**Leading logarithms in the orthopositronium width**

**Conventions.** ħ = c = 1, m is the electron mass, L = ln(1/α), and r is the electron–positron separation. Γ₀ is the lowest-order width. Terms without the displayed powers of L are left out.

**General statement**

- Orthopositronium: δΓ/Γ₀ = −(α²/3)L − (3α³/2π)L²
- Parapositronium: δΓ/Γ₀ = 2α²L − (3α³/2π)L²
- Hyperfine splitting: (5/24)mα⁶L − (7/8π)mα⁷L²

The coefficient 5/24 is quoted; the others are derived below.

**Smallest model**

Let ℓ = ln(mr) run from 0 to L. The model has three components: the decay amplitude a, the short-range strength w, and a constant source u = 1. They obey

da/dℓ = −w, dw/dℓ = βu, du/dℓ = 0,

with a(0) = 1, w(0) = w₀ = α²/6 and β = 3α³/(2π). The flow matrix N satisfies N³ = 0, so exp(LN) = 1 + LN + L²N²/2 and

a(L) = 1 − w₀L − βL²/2.

To first order in a − 1, the width changes by 2(a − 1) = −(α²/3)L − (3α³/2π)L², which is the general statement for orthopositronium. A constant linear flow with two components has polynomial solutions of degree at most 1, so three components are the minimum for L².

The plot below shows the relative width change 2(a − 1) accumulated up to ℓ, together with its linear and quadratic parts, for 1/α = 137.036. The linear part dominates throughout, while the source u bends the sum slightly downwards and supplies 4.9% of the total at ℓ = L.

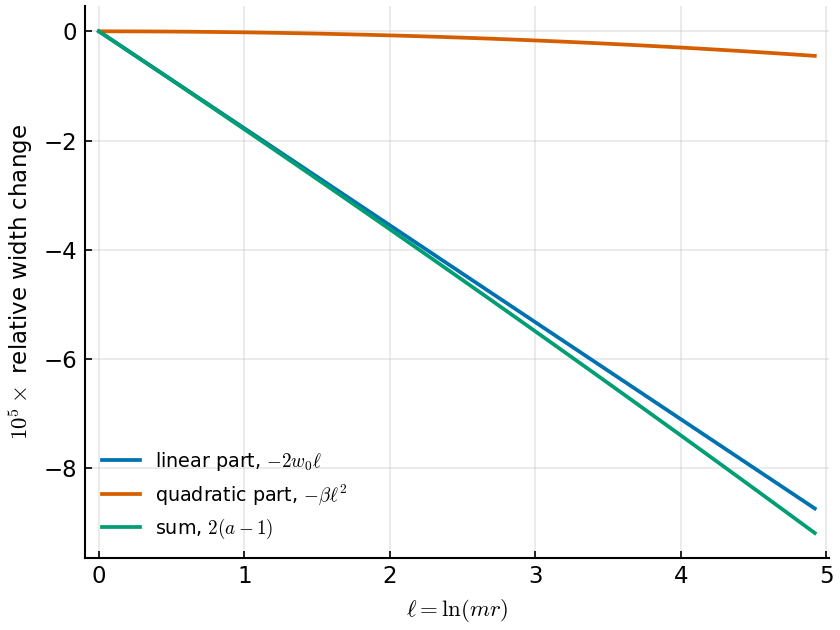

**Proof of w₀**

The ground state is ψ ∝ exp(−mαr/2), scaled to ψ(0) = 1. Apply the Breit Hamiltonian to it and keep what gives a logarithm between r = 1/m and r = 1/(mα).

1. The kinetic term −p⁴/(4m³) yields −(πα/m²)δ(r), which cancels the Darwin term +(πα/m²)δ(r).
2. Transverse photon exchange yields (α/(m²r))(ψ″ + ψ′/r) → −α²/(2mr²). The free propagator −m/(4πr) turns this into δa = +α²L/2, so it contributes −α²/2 to w₀.
3. A contact term Cδ(r) acts through one Coulomb exchange: δa = −C ∫4πr² (m/(4πr))² (α/r) dr = −(m²α/4π)CL. It contributes m²αC/(4π) to w.
4. In the triplet, magnetic exchange and annihilation give C = 2πα/(3m²) + 2πα/m², a contribution of 2α²/3.

Hence w₀ = 2α²/3 − α²/2 = α²/6. In the singlet C = −2πα/m², so w₀ = −α² and the width gains 2α²L.

**Proof of β**

The premise is the spin-independent one-loop contact strength 6α²ℓ/m² at momentum m exp(−ℓ). At ℓ = L, with the normalised density m³α³/(8π) at the origin, it reproduces the one-loop logarithm 3mα⁵L/(4π) of the ground-state energy. Step 3 converts it to w = w₀ + βℓ with β = 3α³/(2π).

This part is the same for both spins. It multiplies every contact matrix element by 1 − βL², so the lowest-order splitting 7mα⁴/12 acquires −(7/8π)mα⁷L².

**Numbers**

With 1/α = 137.036, L = 4.9202. The lowest-order width is Γ₀ = 2(π² − 9)mα⁶/(9π) = 7.2112 × 10⁶ s⁻¹.

| Term | δΓ/Γ₀ | δΓ in s⁻¹ |
|---|---|---|
| −(α²/3)L | −8.734 × 10⁻⁵ | −629.8 |
| −(3α³/2π)L² | −4.492 × 10⁻⁶ | −32.39 |
| Sum | −9.183 × 10⁻⁵ | −662.2 |
| Model, 2(a − 1) | −9.183 × 10⁻⁵ | −662.2 |

The model and the general statement agree term by term. Squaring a instead of expanding it adds (a − 1)² = 2.11 × 10⁻⁹, whose leading term α⁴L²/36 is beyond the orders kept.